## Appendix: The Abbe sine condition from the imaging of gratings

A projection lens that reproduces gratings of every pitch it can resolve, all at one magnification, has no freedom left in how it bends its rays. The direction of each ray at the wafer is fixed by its direction at the mask through

$$
n_i\sin\theta_i=\frac{n_o\sin\theta_o}{M}. \tag{1}
$$

Here $M>0$ is the magnitude of the magnification, $n_o$ and $n_i$ are the refractive indices on the mask and wafer sides, and $\theta_o$ and $\theta_i$ are the magnitudes of the ray angles to the optical axis. The derivation shows first that (1) is necessary, and then that under (1) the image intensity of every grating repeats at the scaled pitch.

### 1. Premises and conventions

**Fields.** The light is treated as a scalar field with time factor $e^{-i\omega t}$ and vacuum wavelength $\lambda$. The intensity is the squared modulus of the field. Each wavelength of a broadband source is treated separately, and the intensities of different wavelengths add.

**Coordinates.** The mask lies in the plane $z=0$ with transverse coordinate $x$, and the image lies in the plane $z'=0$ with transverse coordinate $x'$. Both planes are perpendicular to the axis. A plane wave whose ray makes a signed angle $\vartheta$ with the axis in a medium of index $n$ has the transverse dependence

$$
\exp\!\left(\frac{2\pi i}{\lambda}\,s\,x\right),\qquad s=n\sin\vartheta . \tag{2}
$$

The quantity $s$ is called the direction sine below. It includes the refractive index.

**Lens.** The lens is linear. It is symmetric under rotation about its axis and under reflection in each plane containing the axis. Over the patch of field considered, centred on the axis, it turns each accepted plane wave into one plane wave. By the reflection symmetry, a ray in a plane containing the axis stays in that plane. The lens is therefore described by a function $g$:

$$
s_i=g(s_o),\qquad g(-s)=-g(s),\qquad g(0)=0. \tag{3}
$$

The function $g$ is taken to be continuous. The accepted rays are those with $|s_o|\le \mathrm{NA}_o$, where $\mathrm{NA}_o<n_o$ is the mask-side numerical aperture. The lens may give each wave its own nonzero complex amplitude factor.

**Faithful imaging.** For every pitch $p$ whose first diffraction orders are accepted under axial illumination, the image field of a sinusoidal grating under this illumination has the least period $Mp$. The same $M$ holds for all these pitches.

### 2. The waves leaving the mask

Consider the sinusoidal mask transmission

$$
t(x)=a+b\cos\frac{2\pi x}{p},\qquad a>0,\quad b>0,\quad a+b\le 1, \tag{4}
$$

illuminated by a plane wave of unit amplitude along the axis. Writing the cosine as two exponentials gives the field just behind the mask:

$$
U_o(x)=a+\frac b2\,e^{2\pi i x/p}+\frac b2\,e^{-2\pi i x/p}. \tag{5}
$$

The field consists of three plane waves. Comparison of (5) with (2) gives their direction sines,

$$
s_o=0,\qquad s_o=+\frac{\lambda}{p},\qquad s_o=-\frac{\lambda}{p}. \tag{6}
$$

The first-order rays thus satisfy $n_o\sin\theta_o=\lambda/p$. They enter the lens if $p\ge\lambda/\mathrm{NA}_o$.

### 3. The image field and its period

By (3), the three waves reach the image with direction sines $0$ and $\pm g(\lambda/p)$. The mask (4) is even in $x$ and the lens is symmetric, so the two first orders arrive with equal amplitudes $A_1\ne0$. With $A_0$ for the amplitude of the zero order, the image field is

$$
U_i(x')=A_0+2A_1\cos\!\left(\frac{2\pi}{\lambda}\,g\!\left(\frac{\lambda}{p}\right)x'\right). \tag{7}
$$

If $g(\lambda/p)$ were zero, this field would be uniform and would have no least period, contrary to the premise. Hence $g(\lambda/p)\neq0$, and the least period of (7) is

$$
p'=\frac{\lambda}{\left|g(\lambda/p)\right|}. \tag{8}
$$

The period carries over to the intensity. With $\gamma=2\pi g(\lambda/p)x'/\lambda$, squaring the modulus of (7) and using $2\cos^2\gamma=1+\cos2\gamma$ gives

$$
|U_i|^2=|A_0|^2+2|A_1|^2+4\,\mathrm{Re}(A_0^*A_1)\cos\gamma+2|A_1|^2\cos2\gamma . \tag{9}
$$

If $\mathrm{Re}(A_0^*A_1)\ne0$, the term in $\cos\gamma$ is present and the intensity has the same least period $p'$ as the field. If $\mathrm{Re}(A_0^*A_1)=0$, the intensity repeats after $p'/2$. This is why the premise is stated for the field.

### 4. The sine condition

Faithful imaging requires $p'=Mp$. Inserting this in (8) gives

$$
\left|g\!\left(\frac{\lambda}{p}\right)\right|=\frac{\lambda}{Mp}. \tag{10}
$$

Let $s=\lambda/p$. As $p$ runs from $\lambda/\mathrm{NA}_o$ upward without bound, $s$ takes every value in the interval $0<s\le\mathrm{NA}_o$. Equation (10) therefore determines the modulus of $g$ on the whole interval:

$$
|g(s)|=\frac{s}{M},\qquad 0<s\le\mathrm{NA}_o. \tag{11}
$$

The sign of $g$ cannot change within this interval, because a continuous function that changed sign would pass through zero, and (11) excludes a zero. Thus $g(s)=\sigma s/M$ with one constant $\sigma=\pm1$. The relation extends to negative $s$ because $g$ is odd, and to $s=0$ because $g(0)=0$. The value $\sigma=-1$ describes an inverted image. Reversing the direction of the image axes turns it into $\sigma=+1$, which is adopted from here on:

$$
g(s)=\frac{s}{M},\qquad |s|\le\mathrm{NA}_o. \tag{12}
$$

Taking magnitudes and writing out the direction sines, $|s|=n_o\sin\theta_o$ and $|g(s)|=n_i\sin\theta_i$, gives (1) for every accepted ray in a plane containing the axis. By rotational symmetry the same function applies in every such plane.

The wavelength has dropped out of (12). A lens that images gratings faithfully at each wavelength of a band, with one common $M$, must therefore obey the same relation between direction sines at each of these wavelengths.

### 5. The image of any grating under the sine condition

The derivation used sinusoidal gratings and axial illumination. Conversely, under (12) the image intensity of any periodic profile repeats after a shift $Mp$ across the lines, for any direction of illumination.

Let $\mathbf e$ be a unit vector across the grating lines, and let the illumination have the transverse direction-sine vector $\mathbf s_{\rm in}$. The Fourier series of the mask transmission contains the factors $\exp(2\pi i m\,\mathbf e\cdot\mathbf x/p)$ with integer $m$. Multiplication by the illuminating wave gives orders with

$$
\mathbf s_m=\mathbf s_{\rm in}+m\frac{\lambda}{p}\,\mathbf e. \tag{13}
$$

By (12) and the rotational symmetry, each accepted order leaves the lens with $\mathbf s_m/M$. If $A_m$ denotes its amplitude in the image, the intensity is

$$
|U_i(\mathbf x')|^2=\sum_{m,l}A_mA_l^*\exp\!\left(\frac{2\pi i\,(m-l)}{Mp}\,\mathbf e\cdot\mathbf x'\right), \tag{14}
$$

where both sums run over the accepted orders. The illumination direction has cancelled from the exponents, because it adds the same vector to every order. A shift of $\mathbf x'$ by $Mp\,\mathbf e$ changes each phase by $2\pi(m-l)$, so the intensity repeats with period $Mp$. When two adjacent orders are accepted and no others, (14) reduces to a constant plus one cosine, whose least period is $Mp$.

The result also covers patterns that are not periodic. Let the part of the mask field carried by accepted waves be

$$
U_{\rm acc}(\mathbf x)=\int_{|\mathbf f|\le \mathrm{NA}_o/\lambda}\hat U(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf x}\,d^2f . \tag{15}
$$

Under (12), each spatial frequency $\mathbf f$ becomes $\mathbf f/M$ in the image. If in addition the lens gives all accepted waves the same amplitude factor $C$, then

$$
U_i(\mathbf x')=C\int_{|\mathbf f|\le \mathrm{NA}_o/\lambda}\hat U(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf x'/M}\,d^2f
=C\,U_{\rm acc}\!\left(\frac{\mathbf x'}{M}\right). \tag{16}
$$

The image is a copy of the accepted mask field, scaled by $M$. The sine condition supplies the scale, and the common factor $C$ supplies the correct relative amplitudes and phases.

### 6. Numerical apertures on the two sides

The steepest accepted ray has $n_o\sin\theta_o=\mathrm{NA}_o$. Its direction sine on the wafer side is the wafer-side numerical aperture $\mathrm{NA}_i$, since $g$ in (12) increases with $s$. Hence

$$
\mathrm{NA}_i=\frac{\mathrm{NA}_o}{M},\qquad\text{or}\qquad \mathrm{NA}_o=M\,\mathrm{NA}_i. \tag{17}
$$

For a reduction with $M=1/4$, the mask-side aperture is one quarter of the wafer-side aperture. For $M=1$ the two are equal.

Equation (17) also conserves the number of resolvable periods. Under axial illumination the smallest accepted pitch is $\lambda/\mathrm{NA}_o$ on the mask, and its image has pitch $M\lambda/\mathrm{NA}_o=\lambda/\mathrm{NA}_i$. A mask field of width $L_o$ has an image of width $L_i=ML_o$, so that

$$
\frac{L_o\,\mathrm{NA}_o}{\lambda}=\frac{L_i\,\mathrm{NA}_i}{\lambda}. \tag{18}
$$

### 7. Comparison with a tangent relation

Suppose that a lens with $n_o=n_i=1$ obeyed $\tan\theta_i=\tan\theta_o/M$ instead. With $s=\sin\theta_o$, its image-side direction sine would be

$$
\sin\theta_i=\frac{\tan\theta_i}{\sqrt{1+\tan^2\theta_i}}=\frac{s}{\sqrt{M^2(1-s^2)+s^2}}. \tag{19}
$$

Setting $s=\lambda/p$ and using (8), the image pitch would be

$$
p'=\frac{\lambda}{\sin\theta_i}=\sqrt{M^2p^2+(1-M^2)\lambda^2}. \tag{20}
$$

For $M\ne1$ this differs from $Mp$, and the ratio $p'/p$ varies with the pitch. The tangent relation then fails to image all gratings at one magnification. For $M=1$ the second term vanishes and $p'=p$: both relations reduce to $\theta_i=\theta_o$. A 1x system with equal indices therefore cannot distinguish them, and a test of the sine condition in such a system needs a different departure from (12). The illustration below uses a cubic one.

Under the tangent relation the image pitch exceeds $Mp$ by a growing fraction as the mask pitch decreases, and more strongly for $M=1/4$ than for $M=1/2$, whereas the sine condition keeps the ratio $p'/(Mp)$ at 1 for every pitch. The curves show this ratio from (20) against $p/\lambda$ for the two reductions, with $n_o=n_i=1$.

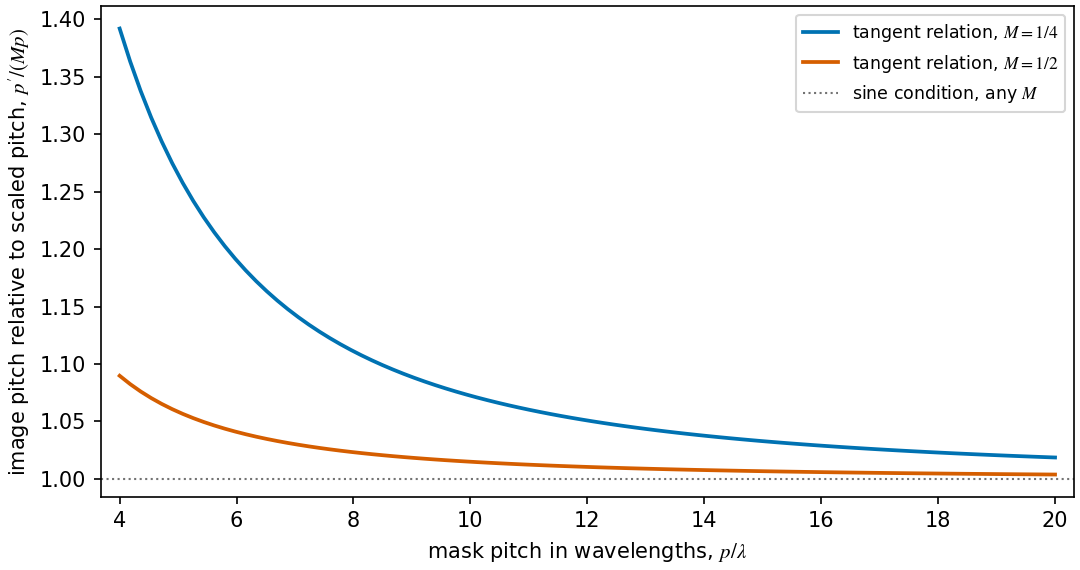

### 8. Numerical illustration: a 1x broadband system

Consider a 1x projection system with wafer-side numerical aperture 0.16, used with a band from 350 nm to 450 nm. Both spaces have an assumed refractive index of 1. Equation (17) with $M=1$ gives a mask-side numerical aperture of 0.16, and the steepest accepted ray makes an angle of 9.21° with the axis on both sides.

Under axial illumination, the smallest accepted pitch $\lambda/\mathrm{NA}_o$ is 2188 nm at the short end of the band and 2812 nm at the long end. A sinusoidal grating of pitch 3000 nm is therefore accepted at both ends. Its first orders have the following direction sines and, under the sine condition, the following image pitches.

| Wavelength (nm) | $s_o=\lambda/p$ | $s_i=s_o/M$ | Image pitch $\lambda/s_i$ (nm) |
|---:|---:|---:|---:|
| 350 | 0.1167 | 0.1167 | 3000 |
| 450 | 0.1500 | 0.1500 | 3000 |

The rays differ between the two wavelengths, but the image pitch does not.

Now let a model lens of the same magnification near the axis and the same mask-side aperture violate the condition through

$$
g(s)=s\,(1+\kappa s^2), \tag{21}
$$

with an assumed coefficient $\kappa=$ 0.1. Equation (8) then gives

$$
p'(\lambda)=\frac{p}{1+\kappa\lambda^2/p^2}. \tag{22}
$$

The image pitch falls short of the mask pitch by 4.08 nm at the short wavelength and by 6.73 nm at the long one. The two fringe patterns no longer share a period.

Assume that $A_0^*A_1$ is real and positive at both wavelengths, so that both patterns have a crest on the axis. Their $\cos\gamma$ terms are in antiphase at the distance $X$ where the numbers of fringes counted from the axis differ by one half:

$$
X\left(\frac{1}{p'(\lambda_2)}-\frac{1}{p'(\lambda_1)}\right)=\frac12
\quad\Longrightarrow\quad
\frac{X}{p}=\frac{p^2}{2\kappa(\lambda_2^2-\lambda_1^2)}, \tag{23}
$$

where $\lambda_1$ and $\lambda_2$ are the short and long wavelengths. For the model lens this occurs 562.5 mask pitches from the axis. With $\kappa=0$, which restores the sine condition, the difference in (23) is zero and the two fringe patterns stay in step across the whole patch.